\section*{Width and speed of an electromigration slit}

\paragraph{Problem.}
A slit-shaped void passes through the full thickness of a bamboo Al line and advances inside one grain, parallel to the current. The line carries $j=2 \times 10^{6}\ \mathrm{A/cm^2}$ at $T=500\ \mathrm{K}$. I want (a) the width $w$ and speed $V$ of the steadily advancing slit, (b) the time it takes to advance $L=5\ \mu\mathrm{m}$, and (c) the same quantities at twice the current and the same temperature.

I model the metal with assumed parameters, so the numerical results belong to this model:
\begin{itemize}
\item resistivity $\rho=5 \times 10^{-8}\ \mathrm{V\,m/A}$;
\item magnitude of the effective valence of surface atoms $Z^*=20$;
\item surface energy $\gamma=1\ \mathrm{J/m^2}$;
\item atomic volume $\Omega=0.016\ \mathrm{nm^3}$;
\item surface layer thickness times surface diffusivity $\delta D_s=10^{-22}\ \mathrm{m^3/s}$.
\end{itemize}
I treat the grain as two-dimensional, unbounded, isothermal and free of stress. Matter moves by surface diffusion, with isotropic $\gamma$ and $D_s$. The slit is semi-infinite and symmetric about its axis. To fix the numerical prefactors I further assume that the wind force along the wall is the tangential projection of the undisturbed force.

\paragraph{Flux along the wall.}
I put $x$ along the applied field $E=\rho j$. The electron wind pushes atoms toward $-x$ with a force of magnitude $F=Z^*eE$, where $e$ is the elementary charge. The slit trails from its tip toward $-x$, with walls tending to $y=\pm h$, so $w=2h$.

Let $s$ be the arc length from the tip along the upper wall, with tangent $(-\sin\theta,\cos\theta)$. The angle $\theta$ runs from $0$ at the tip to $\pi/2$ far behind, and the curvature is $\kappa=d\theta/ds$. Relative to a flat surface, an atom on the wall has chemical potential $\mu=-\Omega\gamma\kappa$. Writing the tangential wind force as $Ff(s)$ and using the Einstein relation, I get the volume flux per unit film thickness,
\begin{equation}
q=M\left(Ff+\Omega\gamma\frac{d\kappa}{ds}\right),\qquad M=\frac{\delta D_s}{k_BT}.
\label{eq:flux}
\end{equation}
The wind carries atoms away from the tip, and capillarity drives them toward larger curvature.

\paragraph{Steady advance.}
A wall translating at speed $V$ along $x$ recedes into the metal at the normal speed $V\cos\theta=V\,dy/ds$. Conservation of volume equates this to $dq/ds$. By symmetry $q=0$ at the tip, so
\begin{equation}
q=Vy.
\label{eq:steady}
\end{equation}
Far behind the tip the wall is flat and parallel to the field, so $f\to1$, $d\kappa/ds\to0$ and $y\to h$. Equations~\eqref{eq:flux} and~\eqref{eq:steady} then give
\begin{equation}
Vh=MF.
\label{eq:far}
\end{equation}
Thus $V>0$: the tip moves along the field. With $Y=y/h$, $\sigma=s/h$ and $K=h\kappa$, the same two equations become
\begin{equation}
Y=f+\frac{1}{\lambda}\frac{dK}{d\sigma},\qquad \lambda=\frac{Fh^2}{\Omega\gamma}.
\label{eq:shape}
\end{equation}
The projected force, $f=\sin\theta$, depends on the shape of the slit and not on its size. So does the force obtained from Laplace's equation around an insulating slit, since that problem contains no other length. In either case a shape that solves Eq.~\eqref{eq:shape} at one current solves it at any other with the same $\lambda$. The definition of $\lambda$ and Eq.~\eqref{eq:far} give
\begin{equation}
w=2\sqrt{\lambda}\,\sqrt{\frac{\Omega\gamma}{F}},\qquad
V=\frac{MF^{3/2}}{\sqrt{\lambda\,\Omega\gamma}}.
\label{eq:result}
\end{equation}

\paragraph{The value of $\lambda$.}
I now take $f=\sin\theta$ and look for a convex slit, $K>0$, so that $\psi=\pi/2-\theta$ can serve as the variable. A prime denotes $d/d\psi$. From $d\psi/d\sigma=-K$ I have $Y'=-\sin\psi/K$, and Eq.~\eqref{eq:shape} reads $KK'=\lambda(\cos\psi-Y)$. Differentiating once gives
\begin{equation}
K\,(KK')'=\lambda\,(1-K)\sin\psi .
\label{eq:ode}
\end{equation}
The flat wall requires $K(0)=0$. At the tip both $Y$ and $\cos\psi$ vanish, so $K'(\pi/2)=0$.

I insert $K=a\psi\,(1+b_1\psi+b_2\psi^2+\dots)$ into Eq.~\eqref{eq:ode}. The first three orders give
\begin{equation}
a^3=\lambda,\qquad 7b_1=-a,\qquad 13b_2=-\tfrac16-ab_1-12b_1^2 .
\end{equation}
At order $\psi^{n+1}$ the coefficient $b_n$ enters with the factor $(n+1)(n+2)+1$, so each $b_n$ follows from the earlier ones as a polynomial in $a$. The tip condition becomes one equation for $a$,
\begin{equation}
1+\sum_{n\ge1}(n+1)\,b_n(a)\left(\frac{\pi}{2}\right)^{n}=0 .
\end{equation}
Cutting the sum at $n=5$ gives the root $a=1.7911$, and at $n=6$ it gives $a=1.7907$. I use the latter, for which $K>0$ on $0<\psi\le\pi/2$ and
\begin{equation}
\lambda=5.74,\qquad 2\sqrt{\lambda}=4.79,\qquad K(\pi/2)=1.48.
\end{equation}
As a check I integrate the shape from tip to flat wall: $Y(0)=\int_0^{\pi/2}(\sin\psi/K)\,d\psi=1.000$, against the required value $1$.

The capillary flux is negative between the tip and the flat wall and vanishes at both ends, so it returns part of the matter that the wind carries away from the tip. I plot it with the wind term and their sum $Y$, the three terms of Eq.~\eqref{eq:shape}, against $\theta$ for $\lambda=5.74$; in units of $MF$ the curves are the same at every current. At $\theta=\pi/4$ capillarity cancels a fraction 0.26 of the wind flux, while far behind the tip the wind alone carries the flux $Vh=MF$.

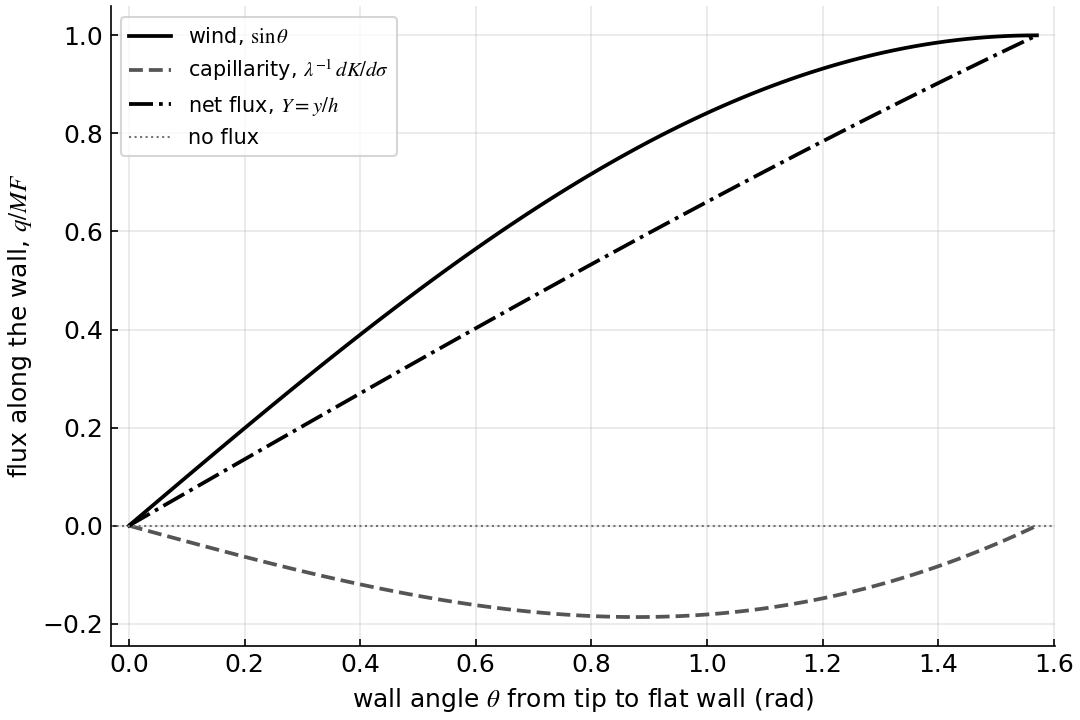

\paragraph{Numbers.}
(a) The field is $E=\rho j=1000\ \mathrm{V/m}$, and
\begin{equation}
F=Z^*eE=3.20 \times 10^{-15}\ \mathrm{N},\qquad
M=\frac{10^{-22}\ \mathrm{m^3/s}}{6.90 \times 10^{-21}\ \mathrm{J}}=0.0145\ \mathrm{m^3/(J\,s)}.
\end{equation}
The length at which wind and capillarity balance is
\begin{equation}
\sqrt{\frac{\Omega\gamma}{F}}
=\left(\frac{1.60 \times 10^{-29}\ \mathrm{J\,m}}{3.20 \times 10^{-15}\ \mathrm{N}}\right)^{1/2}
=70.7\ \mathrm{nm}.
\end{equation}
Equations~\eqref{eq:result} and~\eqref{eq:far} then give
\begin{equation}
w=339\ \mathrm{nm},\qquad
V=\frac{MF}{h}=\frac{4.64 \times 10^{-17}\ \mathrm{m^2/s}}{1.69 \times 10^{-7}\ \mathrm{m}}=0.274\ \mathrm{nm/s}.
\end{equation}
The tip radius is $h/K(\pi/2)=115\ \mathrm{nm}$.

(b) The slit advances the distance $L$ in $t=L/V=1.82 \times 10^{4}\ \mathrm{s}$.

(c) At fixed temperature I hold $M$, $\rho$, $Z^*$, $\gamma$ and $\Omega$ constant, so $F\propto j$ and Eq.~\eqref{eq:result} gives
\begin{equation}
w\propto j^{-1/2},\qquad V\propto j^{3/2},\qquad t\propto j^{-3/2}.
\end{equation}
One power of $j$ in the speed comes from the wall flux $MF$. The remaining half power comes from the narrowing of the slit, which leaves less metal to remove per unit advance. At twice the current I find $w=239\ \mathrm{nm}$, $V=0.775\ \mathrm{nm/s}$ and $t=6450\ \mathrm{s}$, so the slit is faster by a factor $2^{3/2}=2.83$.